\section*{Quartic law of quasi-localised modes in the soft-potential model}

I describe each soft region of a glass by one dimensionless coordinate $x$ and the Hamiltonian
\begin{equation}
H=W\left(-\frac{d^2}{dx^2}+D_1x+D_2x^2+x^4\right),
\end{equation}
where $W$ is an energy. Per unit volume, $P_s\,dD_1\,dD_2$ regions have their coefficients in $dD_1\,dD_2$, with $P_s$ constant. I write $E$ for the level spacing of harmonic motion about the absolute minimum, $\varepsilon=E/W$, and $t=k_BT/W$. The density $g(E)$ counts modes per volume and energy, and $C$ is a heat capacity per volume.

\subsection*{Problem 1. Spacing at a minimum}
Express $\varepsilon$ through $D_2$ and the position $x_0$ of a minimum.

\textbf{Solution.} A stationary point obeys $D_1+2D_2x_0+4x_0^3=0$. I put $x=x_0+y$; the linear term drops out, and the potential measured from its value at $x_0$ is
\begin{equation}
\frac{V(x_0+y)-V(x_0)}{W}=(D_2+6x_0^2)\,y^2+4x_0y^3+y^4 .
\end{equation}
The operator $-d^2/dy^2+a^2y^2$ has the levels $(2n+1)a$, hence the spacing $2a$. With $a^2=D_2+6x_0^2$,
\begin{equation}
\varepsilon^2=4a^2=4D_2+24x_0^2 .
\end{equation}

\subsection*{Problem 2. Which minimum is the absolute one?}
Find the values of $x_0$ allowed at fixed $\varepsilon$.

\textbf{Solution.} The minimum is absolute if the potential difference is nowhere negative:
\begin{equation}
y^2\left(\frac{\varepsilon^2}{4}+4x_0y+y^2\right)\ge 0\quad\text{for all }y .
\end{equation}
The bracket is a quadratic in $y$ with leading coefficient 1, so its discriminant must not be positive: $16x_0^2-\varepsilon^2\le0$. Therefore
\begin{equation}
|x_0|\le\frac{\varepsilon}{4}.
\end{equation}
Equality means two minima of equal depth. This happens on the line $D_1=0$, $D_2<0$, which has no area in the $(D_1,D_2)$ plane.

\subsection*{Problem 3. The quartic law}
Turn the uniform density of $D_1$ and $D_2$ into $g(E)$.

\textbf{Solution.} I take $x_0$ and $\varepsilon$ as new variables. Problem 1 gives
\begin{equation}
D_2=\frac{\varepsilon^2}{4}-6x_0^2,\qquad
D_1=-\frac{\varepsilon^2x_0}{2}+8x_0^3 .
\end{equation}
Apart from the line just named, each pair $(D_1,D_2)$ has one absolute minimum, so nothing is counted twice. The Jacobian is
\begin{equation}
\frac{\partial(D_1,D_2)}{\partial(x_0,\varepsilon)}
=\left(-\frac{\varepsilon^2}{2}+24x_0^2\right)\frac{\varepsilon}{2}-12\,\varepsilon x_0^2
=-\frac{\varepsilon^3}{4}.
\end{equation}
It does not depend on $x_0$. The integral over $x_0$ supplies the interval length $\varepsilon/2$, and $d\varepsilon=dE/W$:
\begin{equation}
g(E)=\frac{P_s}{W}\int_{-\varepsilon/4}^{\varepsilon/4}\frac{\varepsilon^3}{4}\,dx_0
=\frac{P_s}{8W}\left(\frac{E}{W}\right)^4 .
\end{equation}
Three powers come from the Jacobian and the fourth from the condition that the minimum be absolute.

\subsection*{Problem 4. What does the harmonic premise require?}
Find the leading anharmonic shift of the lowest spacing within the well.

\textbf{Solution.} I set $x_0=s\varepsilon/4$ with $|s|\le1$, so that the cubic term is $s\varepsilon y^3$, and $a=\varepsilon/2$. In first order the quartic term shifts level $n$ by
\begin{equation}
\langle n|y^4|n\rangle=\frac{3(2n^2+2n+1)}{4a^2},
\end{equation}
which widens the spacing between $n=0$ and $n=1$ by $3/a^2=12/\varepsilon^2$. The cubic term acts in second order. Summing over its intermediate states gives the shifts $-11s^2\varepsilon^2/(16a^4)$ for $n=0$ and $-71s^2\varepsilon^2/(16a^4)$ for $n=1$. Their difference is $-60s^2/\varepsilon^2$. Together,
\begin{equation}
\varepsilon_{10}=\varepsilon+\frac{12-60s^2}{\varepsilon^2}+\dots
\end{equation}
Since $|12-60s^2|\le48$, the relative shift is at most $48/\varepsilon^3$ at this order. The quartic law thus rests on $\varepsilon^3\gg48$, which makes the condition $E\gg W$ definite.

As a check I diagonalise the well at $\varepsilon=$ 40, $s=$ 0.8. The shift times $\varepsilon^2$ comes out as −26.40, against −26.40 from the formula.

\subsection*{Problem 5. Heat capacity of the modes}
Compute the heat capacity $C_m$ that belongs to $g(E)$.

\textbf{Solution.} An oscillator of spacing $E$ contributes $k_Bz^2e^z/(e^z-1)^2$ with $z=E/k_BT$. Hence
\begin{equation}
C_m=\frac{P_sk_B}{8}\,t^5\int_0^\infty\frac{z^6e^z}{(e^z-1)^2}\,dz .
\end{equation}
Integration by parts turns the integral into
\begin{equation}
6\int_0^\infty\frac{z^5}{e^z-1}\,dz=6\,\Gamma(6)\,\zeta(6)=720\cdot\frac{\pi^6}{945}=\frac{16\pi^6}{21},
\end{equation}
so that
\begin{equation}
C_m=\frac{2\pi^6}{21}\,P_sk_B\left(\frac{k_BT}{W}\right)^5 .
\end{equation}
The lower end of the integral lies outside the premise $E\gg W$. Because $z^2e^z/(e^z-1)^2\le1$, modes below an energy $E_1$ supply at most the fraction $21(E_1/k_BT)^5/(80\pi^6)$ of this integral. For fixed $E_1/W$ that fraction vanishes as $t$ grows, so I use the law for $k_BT\gg W$.

\subsection*{Problem 6. Where can $C/T^3$ have a minimum?}
The modes alone give $C_m/T^3\propto T^2$, which has no minimum at $T>0$. Add the two-level systems of the same Hamiltonian and find the minimum of the sum.

\textbf{Solution.} For $D_2=-u<0$ and small $D_1$ the minima lie near $\pm\sqrt{u/2}$. To first order in $D_1$ their energies differ by
\begin{equation}
\Delta=W|D_1|\sqrt{2u}.
\end{equation}
I count wells with $u_1\le u\le u_2$, with the assumed limits $u_1=$ 5 and $u_2=$ 10. The upper limit stands for the deepest wells that still respond during the measurement. I neglect tunnel splittings and higher levels. Both signs of $D_1$ contribute, and the density of $\Delta$ is constant:
\begin{equation}
n_0=\frac{P_s}{W}\int_{u_1}^{u_2}\frac{2\,du}{\sqrt{2u}}=\frac{qP_s}{W},\qquad
q=2\sqrt2\left(\sqrt{u_2}-\sqrt{u_1}\right).
\end{equation}
A two-level system contributes $k_Bz^2e^z/(e^z+1)^2$ with $z=\Delta/k_BT$. The integral of $z^2e^z/(e^z+1)^2$ from 0 to $\infty$ is $\pi^2/6$, so
\begin{equation}
C_2=\frac{\pi^2}{6}\,q\,P_sk_B\,t .
\end{equation}
The sum $(C_2+C_m)/t^3$ contains $t^{-2}$ and $t^2$. Setting its derivative to zero gives
\begin{equation}
t_{\min}^4=\frac{7q}{4\pi^4}.
\end{equation}
With the assumed limits, $t_{\min}=$ 0.466. A phonon term $\propto T^3$ adds a constant to $C/T^3$ and leaves this position unchanged. Diagonalising the symmetric well at $u=u_1$ gives a tunnel splitting of 0.159 $W$, below $k_BT_{\min}$.

The mode term is extrapolated here. Its integrand peaks where $z\coth(z/2)=6$, at $z=$ 5.97. At $t_{\min}$ this is $\varepsilon=$ 2.78, and the bound $48/\varepsilon^3$ of Problem 4 exceeds 1. The number $t_{\min}$ therefore belongs to the two-term sum. The scale needs no such extrapolation: $H/W$ contains no parameters but $D_1$ and $D_2$, so with a fixed lower limit on $D_2$ the ratio $C/(P_sk_B)$ depends on $t$ alone. Any minimum of $C/T^3$ then sits at a pure number times $W/k_B$.

\subsection*{Problem 7. An amorphous gate oxide below its $C/T^3$ maximum}
Take a model amorphous gate oxide with the assumed values $W/k_B=$ 4 K, $P_s=$ 10²³ m$^{-3}$ and Debye velocity $v=$ 4000 m/s. Let the quartic law end sharply at an assumed energy $E_c$ with $E_c/k_B=$ 100 K. Locate the maximum of $C/T^3$ and find the heat capacity at 6 K from modes and phonons.

\textbf{Solution.} With the edge, the integral of Problem 5 stops at $z_c=E_c/k_BT$:
\begin{equation}
\frac{C_m}{T^3}\propto\frac{J(z_c)}{z_c^2},\qquad
J(z_c)=\int_0^{z_c}\frac{z^6e^z}{(e^z-1)^2}\,dz .
\end{equation}
A maximum requires $z_cJ'(z_c)=2J(z_c)$. The derivative of $z_cJ'-2J$ is $J'\,[5-z_c\coth(z_c/2)]$, which changes sign once, from plus to minus. Since $z_cJ'-2J$ starts at zero and ends at $-2J(\infty)$, it has a single positive root, $z_c=$ 6.68. The maximum lies at
\begin{equation}
T_{\max}=\frac{E_c}{k_Bz_c},
\end{equation}
which is 15.0 K in this model. The phonon term again leaves the position unchanged.

The chosen temperature lies below this maximum and above $T_{\min}=$ 1.86 K from Problem 6. Here $t=$ 1.50, and the integrand peaks at $\varepsilon=$ 8.95, where the bound on the relative anharmonic shift is 6.7\%. Cutting the integral at $E_c$ removes 0.25\% of it, so I use the full $T^5$ law:
\begin{equation}
C_m=\frac{2\pi^6}{21}P_sk_Bt^5 .
\end{equation}
This gives 960 J\,m$^{-3}$\,K$^{-1}$. For three acoustic branches of common velocity $v$, far below the Debye temperature, Debye's law reads
\begin{equation}
C_D=\frac{2\pi^2}{5}k_B\left(\frac{k_BT}{\hbar v}\right)^3 ,
\end{equation}
and gives 413 J\,m$^{-3}$\,K$^{-1}$. The sum is 1370 J\,m$^{-3}$\,K$^{-1}$, or
\begin{equation}
\frac{C_m+C_D}{T^3}=\frac{C_D}{T^3}\left(1+\frac{C_m}{C_D}\right)
\end{equation}
with a bracket of 3.33. The local exponent follows from the two powers:
\begin{equation}
\frac{d\ln(C_m+C_D)}{d\ln T}=\frac{5C_m+3C_D}{C_m+C_D},
\end{equation}
which equals 4.40. It lies between the phonon value 3 and the mode value 5, so $C/T^3$ of the model oxide rises with temperature here, on the way from its minimum to its maximum.

The plot below shows $C/T^3$ of the model oxide for $W/k_B=$ 4 K, $P_s=$ 10²³ m$^{-3}$, $v=$ 4000 m/s and $E_c/k_B=$ 100 K, with the modes cut off at $E_c$ and the two-level systems taken from Problem 6 with $u_1=$ 5 and $u_2=$ 10. Only the sum that includes the two-level systems has a minimum, in the range where the mode term is extrapolated. Near the maximum the two-level systems hardly matter, and the modes stand well above the constant phonon term.

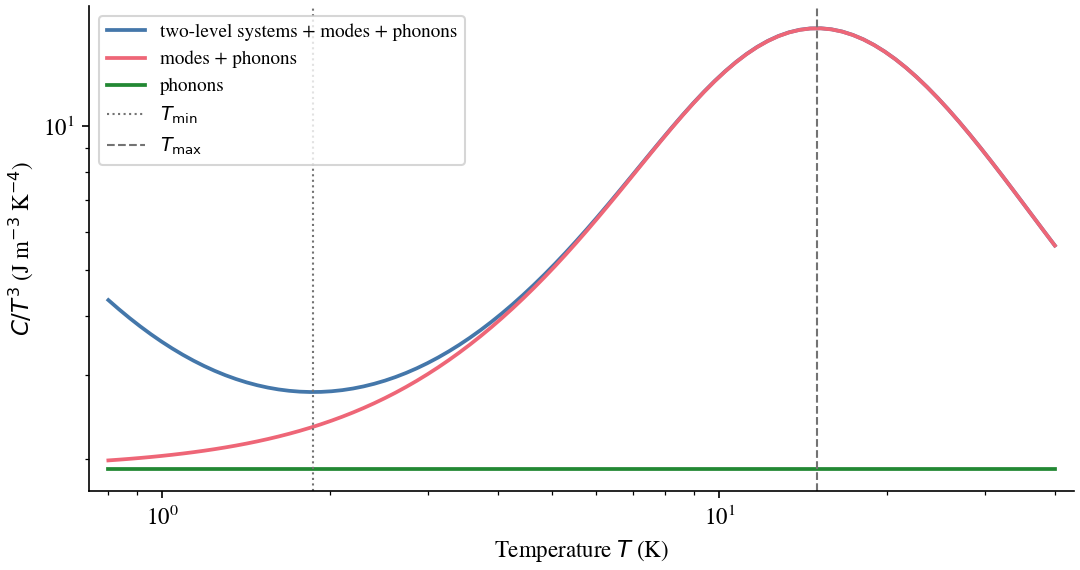

